# Reading electron friction from the Hall current of a magnetron

Two electron currents flow across the magnetic field above a magnetron target: one leaves the cathode region and one circles the axis. This guide uses them to infer the electrons' effective momentum-transfer frequency and the field that drives them. Cover the text below each **Predict** prompt until you have an answer.

## The data

The readings below were made for this exercise and rounded as data are. They describe one point above the racetrack of a HiPIMS discharge on a titanium target, during a current plateau.

| Quantity | Reading | Standard error | Unit |
|---|---|---|---|
| Magnetic field $B$ | 30 | 1 | mT |
| Hall current density $J_\varphi$ | 4.0 | 0.2 | A/cm² |
| Discharge current density $J_D$ | 2.0 | 0.1 | A/cm² |
| Ion part of it, $J_i$ | 0.4 | 0.1 | A/cm² |
| Electron density $n$ | 10¹³ | 10¹² | cm⁻³ |

The measured Hall-to-discharge ratio is $J_\varphi/J_D=$ 2.0.

**Conventions.** In cylindrical coordinates $(r,\varphi,z)$, $z$ points away from the target and $\mathbf B=B\,\hat{\mathbf r}$ with $B>0$. The electron charge is $-e$, and $\omega_{ce}=eB/m_e$. All the $J$ are magnitudes. Electrons moving away from the target and ions moving towards it carry current in the same direction, so the electron part is

$$J_e=J_D-J_i .$$

## Step 1: Write the force balance

Take mean quantities that are steady and axisymmetric, a scalar electron pressure $p$, and no electron inertia. Model the net momentum loss as friction with one frequency $\nu$ in both directions. With mean electron velocity $\mathbf u$,

$$0=-en(\mathbf E+\mathbf u\times\mathbf B)-\nabla p-m_en\nu\,\mathbf u .$$

**Predict:** which terms survive in the azimuthal direction?

Axisymmetry removes $E_\varphi$ and $\partial p/\partial\varphi$. Since $(\mathbf u\times\mathbf B)_\varphi=u_zB$,

$$0=-eu_zB-m_e\nu u_\varphi
\quad\Rightarrow\quad
u_\varphi=-\frac{\omega_{ce}}{\nu}\,u_z .$$

Multiplying both speeds by $en$ gives the ratio of current densities:

$$\boxed{\beta\equiv\frac{J_\varphi}{J_e}=\frac{\omega_{ce}}{\nu}}$$

**Predict:** does the ratio change if a pressure gradient, rather than an electric field, drives the electrons along $z$?

It does not. Neither axial drive appears in the azimuthal balance.

## Step 2: Let fluctuations into the friction

Suppose the density and azimuthal field have fluctuating parts $\tilde n$ and $\tilde E_\varphi$, while $B$ stays constant and the averaged inertia remains zero. Write the mean electron flux as $\boldsymbol\Gamma=\langle n\mathbf u\rangle$, and the collision frequency as $\nu_c$. The averaged azimuthal balance is

$$0=-e\langle\tilde n\tilde E_\varphi\rangle-e\Gamma_zB-m_e\nu_c\Gamma_\varphi .$$

**Predict:** what frequency makes this look like the balance in Step 1?

Collecting the first and last terms into $-m_e\nu\Gamma_\varphi$ gives

$$\nu=\nu_c+\frac{e\langle\tilde n\tilde E_\varphi\rangle}{m_e\Gamma_\varphi}.$$

The current ratio therefore yields the sum of collisional and anomalous momentum transfer. It does not separate them. From here on, $n$ and $\mathbf u=\boldsymbol\Gamma/n$ denote mean values.

## Step 3: Infer the frequency

**Predict:** should you divide $J_\varphi$ by $J_D$ or by $J_e$?

The balance concerns electrons, so use $J_e$:

$$\nu=\frac{eB}{m_e}\,\frac{J_D-J_i}{J_\varphi}.$$

The readings give $J_e=$ 1.6 A/cm² and $\beta=$ 2.5. With $\omega_{ce}=$ 5.28 × 10⁹ s⁻¹, the inferred frequency is

$\nu=$ 2.11 × 10⁹ s⁻¹.

Using $J_D$ instead would multiply this result by $J_D/J_e=$ 1.25.

## Step 4: Infer the driving field

The axial balance contains both drives. Combine them into

$$G=-E_z-\frac{1}{en}\frac{dp}{dz},$$

which is positive when it pushes electrons away from the target. Since $(\mathbf u\times\mathbf B)_z=-u_\varphi B$, the axial balance becomes

$$eG=m_e\nu u_z-eBu_\varphi .$$

**Predict:** substitute $u_\varphi=-\beta u_z$. What are the two currents?

The substitution gives $eG=m_e\nu(1+\beta^2)u_z$, and hence

$$J_e=\frac{enG}{B}\frac{\beta}{1+\beta^2},\qquad
J_\varphi=\frac{enG}{B}\frac{\beta^2}{1+\beta^2}.$$

Squaring and adding gives $J_\varphi^2+J_e^2=(enG/B)J_\varphi$. Therefore

$$G=\frac{B}{en}\,\frac{J_\varphi^2+J_e^2}{J_\varphi}.$$

The data yield $G=$ 869 V/m. This is the combined electric and pressure drive; separating its parts requires another datum.

The friction term supplies the fraction $1/(1+\beta^2)$ of $G$, here 14 %. This share rests on the premise that the axial friction has the same $\nu$ as the azimuthal friction. The value of $\nu$ itself uses the azimuthal balance alone.

Step 4 gives the two electron currents plotted here against $\beta$, in units of $enG/B$ with $n$, $G$ and $B$ held fixed. The axial current $J_e$ peaks at $\beta=1$, where the curves cross; beyond it $J_e$ falls while $J_\varphi$ continues to rise. The vertical line marks the ratio from the readings, $\beta=$ 2.5, on the side where the Hall current is the larger.

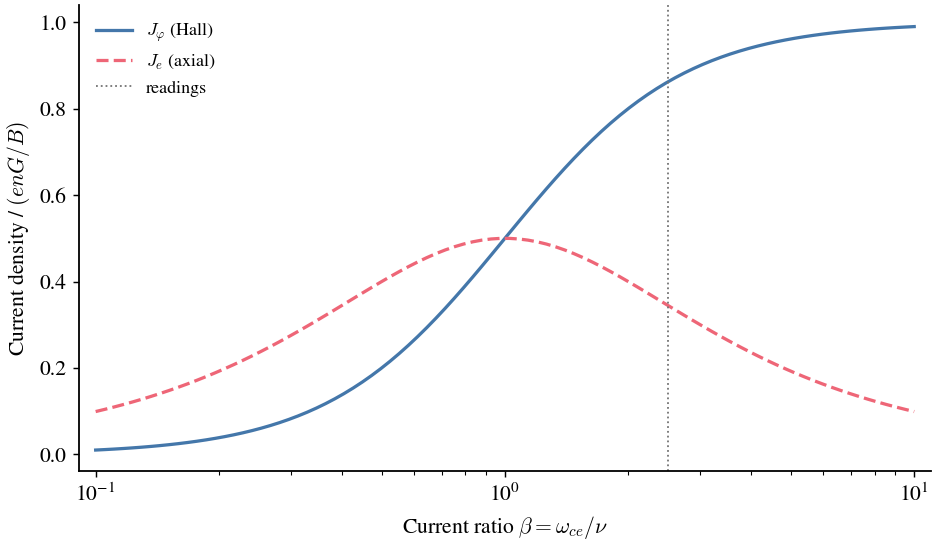

## Step 5: Carry the errors through

Treat the five reading errors as independent and keep first-order changes. Let $\varepsilon_X$ be the standard error of $X$ divided by $X$, and let $\sigma$ denote an absolute standard error. Subtraction gives

$$\varepsilon_e=\frac{\sqrt{\sigma_D^2+\sigma_i^2}}{J_D-J_i}.$$

**Predict:** which readings contribute to the error in $\nu$?

Differentiate the logarithm of its formula:

$$\frac{d\nu}{\nu}=\frac{dB}{B}+\frac{dJ_e}{J_e}-\frac{dJ_\varphi}{J_\varphi},
\qquad
\varepsilon_\nu^2=\varepsilon_B^2+\varepsilon_e^2+\varepsilon_\varphi^2 .$$

Density is absent. For $G$, the same procedure gives

$$\frac{dG}{G}=\frac{dB}{B}-\frac{dn}{n}
+a_\varphi\frac{dJ_\varphi}{J_\varphi}
+a_e\frac{dJ_e}{J_e},$$

$$a_\varphi=\frac{\beta^2-1}{\beta^2+1},\qquad
a_e=\frac{2}{\beta^2+1},$$

and so

$$\varepsilon_G^2=\varepsilon_B^2+\varepsilon_n^2+a_\varphi^2\varepsilon_\varphi^2+a_e^2\varepsilon_e^2 .$$

| Inferred parameter | Value | Standard error | Relative error |
|---|---|---|---|
| $\nu$ (s⁻¹) | 2.11 × 10⁹ | 2.3 × 10⁸ | 11 % |
| $G$ (V/m) | 869 | 99 | 11 % |

The relative shift caused by using $J_D$ for $J_e$, 25 %, exceeds the relative standard error of $\nu$.

**Predict:** are the errors in $\nu$ and $G$ independent?

They share the errors in $B$, $J_\varphi$ and $J_e$. Multiplying the two differentials and averaging gives their correlation coefficient:

$$\rho=\frac{\varepsilon_B^2-a_\varphi\varepsilon_\varphi^2+a_e\varepsilon_e^2}{\varepsilon_\nu\varepsilon_G}.$$

For these readings $\rho=$ 0.12.

## Step 6: Test your understanding

Suppose one calibration fault multiplies $J_\varphi$, $J_D$ and $J_i$ by the same factor $\lambda$. **Predict** the changes in $\nu$ and $G$.

The factor cancels from $J_e/J_\varphi$, so $\nu$ stays fixed. The expression for $G$ has two powers of current density above and one below, so $G$ is multiplied by $\lambda$. The error coefficients agree: $a_\varphi+a_e=1$.